## Threshold of a germanium n-channel MOSFET at 300 K and 77 K

**Problem.** A long n-channel MOSFET has a uniformly doped p-type germanium body and a metal gate. Source and body are grounded and the drain voltage is vanishingly small. Find the threshold voltage $V_{th}$ at 300 K and at 77 K, and the shift between them.

| Quantity | Value | Status |
|---|---|---|
| acceptor density $N_A$ | 10¹⁶ cm⁻³ | given |
| gate insulator thickness $t$ | 8 nm | given |
| gap $E_g$ at 300 K | 0.66 eV | compiled value, Wing 2021 |
| static dielectric constant $\varepsilon_s$ | 16.2 | compiled value at 300 K, Ioffe Institute |
| widening of the gap on cooling to 77 K | 0.07 eV | assumed |
| insulator dielectric constant $\varepsilon_i$ | 4 | assumed |
| density-of-states mass, conduction band, all valleys included | 0.55 $m_0$ | assumed |
| density-of-states mass, valence band | 0.35 $m_0$ | assumed |
| gate work function divided by $q$, $\phi_m$ | 4.5 V | assumed |
| electron affinity divided by $q$, $\chi$ | 4.0 V | assumed |

The model keeps $\varepsilon_s$, $\varepsilon_i$, both masses, $\phi_m$ and $\chi$ the same at both temperatures. Acceptors are fully ionized, carriers obey Boltzmann statistics, and the insulator and its interfaces hold no charge or dipole. Here $q>0$ is the elementary charge, and the surface potential $\psi_s$ is positive when the bands bend down towards the gate.

## Solution, as comments on each step

**"Threshold": which condition?** The convention is that the electron density at the surface equals $N_A$. With $n=N_c\,e^{-(E_c-E_F)/kT}$, this fixes the conduction-band edge at the surface:

$$(E_c-E_F)_{\text{surface}}=kT\ln\frac{N_c}{N_A}.$$

The effective densities of states follow from integrating a parabolic band with the Boltzmann factor:

$$N_{c,v}=2\left(\frac{2\pi m_{c,v}kT}{h^2}\right)^{3/2}.$$

**"Flat band": where does the body doping enter?** In the neutral body the hole density is $N_A$, with minority electrons neglected, so $E_F-E_v=kT\ln(N_v/N_A)$ and

$$(E_c-E_F)_{\text{body}}=E_g-kT\ln\frac{N_v}{N_A}.$$

The flat-band voltage is the difference of the two work functions divided by $q$:

$$V_{FB}=\phi_m-\chi-\frac{(E_c-E_F)_{\text{body}}}{q}.$$

**"Surface potential $2\phi_F$": why twice?** The band bending at threshold is the body value of $E_c-E_F$ minus its surface value:

$$\psi_s=\frac{E_g}{q}-\frac{kT}{q}\ln\frac{N_cN_v}{N_A^2}.$$

Inserting $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$ turns this into

$$\psi_s=2\phi_F,\qquad \phi_F=\frac{kT}{q}\ln\frac{N_A}{n_i}.$$

**"Body factor $\gamma$": where does the root come from?** Take a depletion layer of width $W$ with charge density $-qN_A$, and neglect the electron charge at threshold. The field falls linearly from $qN_AW/(\varepsilon_s\varepsilon_0)$ to zero. Its integral is

$$2\phi_F=\frac{qN_AW^2}{2\varepsilon_s\varepsilon_0}.$$

The charge per area $qN_AW$ is balanced on the gate and drops the voltage $qN_AW\,t/(\varepsilon_i\varepsilon_0)$ across the insulator. Eliminating $W$ gives

$$V_{ox}=\gamma\sqrt{2\phi_F},\qquad \gamma=\frac{t\sqrt{2q\varepsilon_s\varepsilon_0N_A}}{\varepsilon_i\varepsilon_0}.$$

**"Add the pieces": what cancels?** The gate voltage is $V_{FB}+\psi_s+V_{ox}$. The body value of $E_c-E_F$ enters $V_{FB}$ with a minus sign and $\psi_s$ with a plus sign, so it drops out of their sum. The surface value remains:

$$\boxed{V_{th}=\phi_m-\chi-\frac{kT}{q}\ln\frac{N_c}{N_A}+\gamma\sqrt{2\phi_F}}$$

The logarithm contains $N_c$ alone because it describes electrons at the surface. The gap and $N_v$ act through $\phi_F$ under the root.

**"Insert the densities": at which temperature?** Both densities of states scale as $T^{3/2}$ and must be evaluated anew at each temperature.

| | 300 K | 77 K |
|---|---|---|
| $kT/q$ | 25.9 mV | 6.64 mV |
| $N_c$ | 1.02 × 10¹⁹ cm⁻³ | 1.33 × 10¹⁸ cm⁻³ |
| $N_v$ | 5.20 × 10¹⁸ cm⁻³ | 6.76 × 10¹⁷ cm⁻³ |
| $E_g$ | 0.66 eV | 0.73 eV |
| $(kT/q)\ln(N_c/N_A)$ | 0.1792 V | 0.0325 V |
| $2\phi_F$ | 0.3192 V | 0.6696 V |

At 77 K the ratios $N_c/N_A$ and $N_v/N_A$ are 133 and 67.6. Both exceed ten, in keeping with the Boltzmann premise.

**"Insert the body factor": what is its unit?** The numerator $\sqrt{2q\varepsilon_s\varepsilon_0N_A}$ is a charge per area divided by the root of a voltage. Dividing it by the capacitance per area $\varepsilon_i\varepsilon_0/t$ leaves the root of a voltage:

$\gamma=$ 0.153 $\mathrm{V^{1/2}}$.

The insulator voltage $\gamma\sqrt{2\phi_F}$ is therefore 0.0865 V at 300 K and 0.1253 V at 77 K.

**"Evaluate": the two thresholds.** The metal and the affinity contribute $\phi_m-\chi=$ 0.5 V at both temperatures. Carrying unrounded intermediate values gives

- $V_{th}$(300 K) = **0.407 V**
- $V_{th}$(77 K) = **0.593 V**
- shift on cooling = **+0.186 V**

These are results of the model with its assumed parameters.

**"The shift": which term supplies it?** The logarithmic term contributes 0.147 V and the insulator term 0.039 V. With $\chi$ fixed, the widening of the gap lowers the valence-band edge and leaves the conduction-band edge in place. It therefore acts under the root alone. Removing the widening at 77 K would lower $V_{th}$ by 6.73 mV.

**"The slope flattens on cooling": can this be proved?** Hold $E_g$ fixed and differentiate, remembering that $N_c$ and $N_v$ depend on $T$:

$$\frac{dV_{th}}{dT}=-\frac{k}{q}\left[\ln\frac{N_c}{N_A}+\frac32+\frac{\gamma}{2\sqrt{2\phi_F}}\left(\ln\frac{N_cN_v}{N_A^2}+3\right)\right].$$

For $N_c$ and $N_v$ above $N_A$, both logarithms are positive, so $V_{th}$ rises on cooling. A second differentiation gives

$$\frac{d^2V_{th}}{dT^2}=-\frac{3k}{2qT}-\gamma\left[\frac{3k}{2qT\sqrt{2\phi_F}}+\frac{(k/q)^2\left(\ln\frac{N_cN_v}{N_A^2}+3\right)^2}{4(2\phi_F)^{3/2}}\right]<0.$$

The negative slope thus moves towards zero as $T$ falls. With the gap held at 0.66 eV, it is −0.916 mV/K at 300 K and −0.654 mV/K at 77 K.

**"The slope flattens on cooling": how far does the curve leave a straight line?** The plot shows $V_{th}$ against temperature with $E_g$ held at 0.66 eV, $N_A$ at 10¹⁶ cm⁻³ and $t$ at 8 nm, together with the tangent at 300 K. On cooling the curve keeps rising but drops ever further below the tangent, by 25 mV at 77 K.

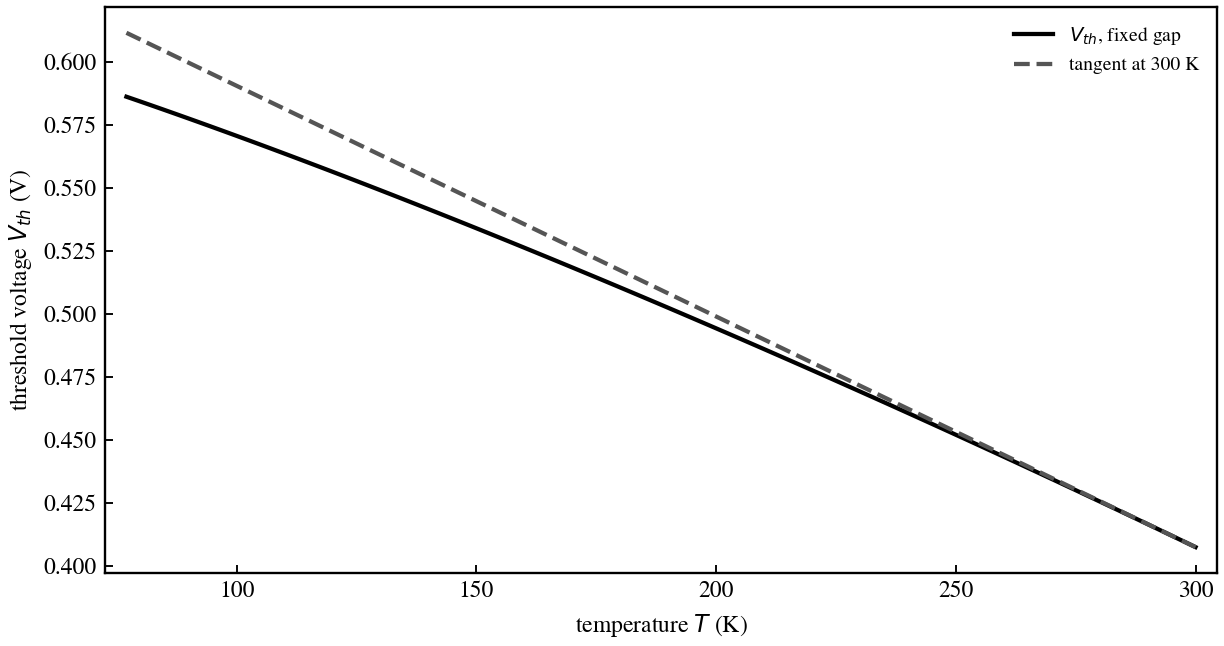

The logarithmic term on its own reaches zero slope at $N_c=N_Ae^{-3/2}$. That density lies below $N_A$, outside the premise $N_c\gg N_A$ of Boltzmann statistics at threshold. The formula therefore establishes the flattening within its premises, but does not establish a maximum of $V_{th}$ at lower temperature.